# Three-pulse echo peak shift of a dye in a PMMA glass

## Problem

A dye in a PMMA glass is modelled as a two-level absorber with a fixed transition dipole and no population decay. Its angular transition frequency is $\omega_0+\delta\omega(t)$, where $\delta\omega$ is classical, stationary Gaussian noise of zero mean, the same in both electronic states. Its correlation function is

$$C(t)=\langle\delta\omega(t)\,\delta\omega(0)\rangle=\Delta_s^2+\Delta_d^2\,e^{-|t|/\tau_c}.$$

The static and dynamic widths are quoted as wavenumbers, $\sigma_i=\Delta_i/2\pi c$. The assumed parameters are $\sigma_s=$ 150 cm⁻¹, $\sigma_d=$ 200 cm⁻¹ and $\tau_c=$ 2 ps, and all numerical results belong to this model.

Three weak, impulsive pulses with wave vectors $\mathbf k_1,\mathbf k_2,\mathbf k_3$ reach an optically thin sample at times $0$, $\tau$ and $\tau+T$, with $\tau,T\ge0$. The intensity emitted along $-\mathbf k_1+\mathbf k_2+\mathbf k_3$ is integrated over the time $t$ after the third pulse. The peak shift $\tau^*(T)$ is the delay $\tau$ that maximises this signal $S$. Work in the short-time limit $\tau,t\ll\tau_c$.

**(a)** Derive $S(\tau,T)$ and the peak shift.

**(b)** Find $\tau^*$ at $T=$ 0.5, 1, 2 and 4 ps, and for $T\to\infty$.

**(c)** A second sample has the same total width $\sigma=(\sigma_s^2+\sigma_d^2)^{1/2}$, divided differently between the two parts. Suppose its peak shift levels off at 2.5 fs. Find its static width.

## Solution

### Result

Let $\Delta^2=C(0)$, $M=C(T)/C(0)$ and $x=\Delta\tau$. Under the stated premises,

$$S\propto e^{-(1-M^2)x^2}\,[1+\operatorname{erf}(Mx)].\tag{1}$$

For $0\le M<1$ the maximum lies at the single root $x^*=\Delta\tau^*$ of

$$(1-M^2)\,x=M\,\lambda(Mx),\qquad \lambda(y)=\frac{e^{-y^2}}{\sqrt\pi\,(1+\operatorname{erf}y)}.\tag{2}$$

The peak shift vanishes at $M=0$ and increases strictly with $M$. For small $M$,

$$\tau^*(T)=\frac{M}{\sqrt\pi\,\Delta}\left[1+\left(1-\frac2\pi\right)M^2+O(M^4)\right].\tag{3}$$

Thus $\tau^*(T)$ tracks $C(T)$, and at known $\Delta$ its asymptote fixes the static fraction $M_\infty=\Delta_s^2/\Delta^2$.

### (a) Proof

**Signal.** The molecule is in a coherence during $\tau$, in a population during $T$, and in the conjugate coherence during $t$. The ground-state and excited-state pathways acquire the same random phase,

$$\varphi=\int_0^\tau\delta\omega(s)\,ds-\int_{\tau+T}^{\tau+T+t}\delta\omega(s)\,ds .$$

Since $\varphi$ is Gaussian, the polarisation amplitude is proportional to

$$\langle e^{i\varphi}\rangle=e^{-\langle\varphi^2\rangle/2}=e^{-g(\tau)-g(t)+K},\tag{4}$$

where

$$g(t)=\int_0^t(t-s)\,C(s)\,ds,\qquad K=\int_0^\tau\! da\int_0^t\! db\;C(T+a+b).$$

In the short-time limit, $C$ is replaced by $C(0)$ in $g$ and by $C(T)$ in $K$. Then $g(t)=\Delta^2t^2/2$ and $K=M\Delta^2\tau t$. Square the amplitude, set $u=\Delta t$ and complete the square:

$$S\propto\int_0^\infty e^{-x^2-u^2+2Mxu}\,du=e^{-(1-M^2)x^2}\int_0^\infty e^{-(u-Mx)^2}\,du .$$

The last integral equals $\tfrac12\sqrt\pi\,[1+\operatorname{erf}(Mx)]$, which proves (1).

**Maximum.** From (1),

$$\frac{\partial\ln S}{\partial x}=-2(1-M^2)\,x+2M\lambda(Mx).$$

Because $\lambda(y)$ decreases for $y\ge0$, this slope falls strictly from $2M/\sqrt\pi$ at $x=0$ towards $-\infty$ when $0\le M<1$. Its single zero is the maximum, which proves (2). For $M=0$ the zero is at $x=0$.

**Monotonicity.** Put $y=Mx^*$ and $m(y)=y+\lambda(y)$. For $M>0$, multiplying (2) by $M$ and by $x^*$ gives, respectively,

$$\frac{y}{\lambda(y)}=\frac{M^2}{1-M^2},\qquad x^{*2}=y\,m(y).$$

By the first relation, $y$ increases with $M$. The function $m(y)$ is the mean of $u$ under the weight $e^{-(u-y)^2}$ on $u\ge0$. It is therefore positive, and its derivative, twice the variance of $u$, is positive too. By the second relation, $x^*$ increases with $y$ and hence with $M$.

**Small $M$.** Inserting $\lambda(y)=\pi^{-1/2}\,[1-2y/\sqrt\pi+O(y^2)]$ into (2) and iterating once from $x=M/\sqrt\pi$ gives (3). Its leading term, $\tau_{\rm lin}=M/(\sqrt\pi\,\Delta)$, is a lower bound, since (2) reads $x^*=M\,m(y)$ and $m(y)\ge m(0)=1/\sqrt\pi$.

### (b) Peak shifts

The total width is $\sigma=$ 250 cm⁻¹. Hence $\Delta=2\pi c\sigma=$ 47.1 rad/ps and $1/\Delta=$ 21.2 fs, so that $\Delta\tau_c=$ 94.2. The normalised correlation function is

$$M(T)=M_\infty+(1-M_\infty)\,e^{-T/\tau_c},$$

with $M_\infty=\sigma_s^2/\sigma^2=$ 0.360. Solving (2) numerically and dividing $x^*$ by $\Delta$ gives:

| $T$ (ps) | $M$ | $x^*$ | $\tau^*$ (fs) | $\tau_{\rm lin}$ (fs) |
|---|---|---|---|---|
| 0.5 | 0.858 | 0.747 | 15.9 | 10.3 |
| 1 | 0.748 | 0.558 | 11.8 | 8.96 |
| 2 | 0.595 | 0.392 | 8.32 | 7.13 |
| 4 | 0.447 | 0.273 | 5.79 | 5.35 |
| $\infty$ | 0.360 | 0.213 | 4.53 | 4.31 |

The peak shift decays with $C(T)$ to a plateau of **4.53 fs**. The linear estimate lies below $\tau^*$ by 35 % in the first row and by 4.9 % on the plateau.

The plot below shows $\tau^*$ from (2) and the linear estimate $\tau_{\rm lin}$ against the waiting time $T$, for $\sigma_s=$ 150 cm⁻¹, $\sigma_d=$ 200 cm⁻¹ and $\tau_c=$ 2 ps. At short $T$, where $M$ is close to 1, the peak shift lies far above $\tau_{\rm lin}$ and falls more steeply. Within a few $\tau_c$ the gap narrows and $\tau^*$ levels off at the plateau left by the static disorder.

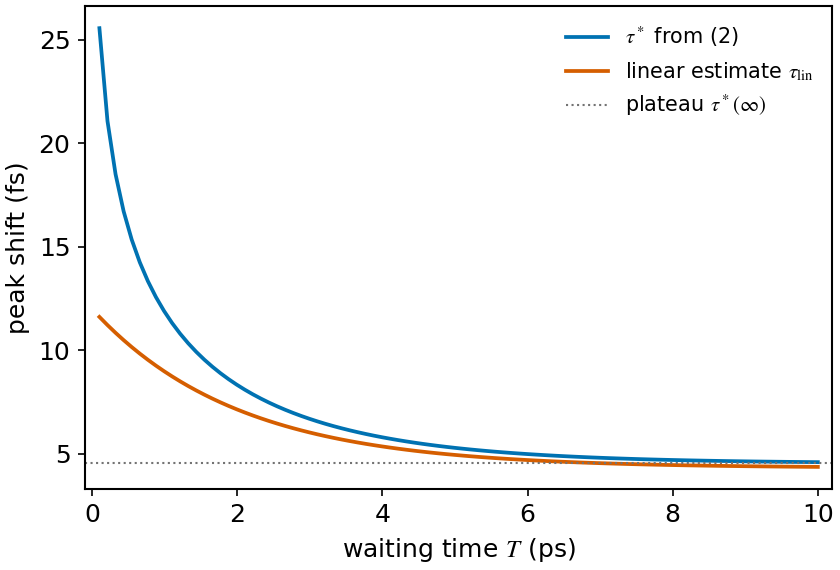

### (c) Static width from the plateau

The reading corresponds to $x^*=\Delta\tau^*=$ 0.118. Since $x^*$ increases strictly with $M$, equation (2) has one solution for $M$ at this $x^*$, namely $M_\infty=$ 0.205. The static width of the second sample is

$\sigma_s=\sigma\sqrt{M_\infty}=$ **113 cm⁻¹**.

The leading term of (3) gives the same inversion in closed form for small $M_\infty$:

$$\tau^*(\infty)\simeq\frac{\Delta_s^2}{\sqrt\pi\,\Delta^3},\qquad \sigma_s\simeq\sigma\,\bigl[\sqrt\pi\,\Delta\,\tau^*(\infty)\bigr]^{1/2}.$$

This yields 114 cm⁻¹. With $\Delta_s=0$, both $M$ and $\tau^*$ would decay to zero, so within the model a nonzero plateau implies static disorder.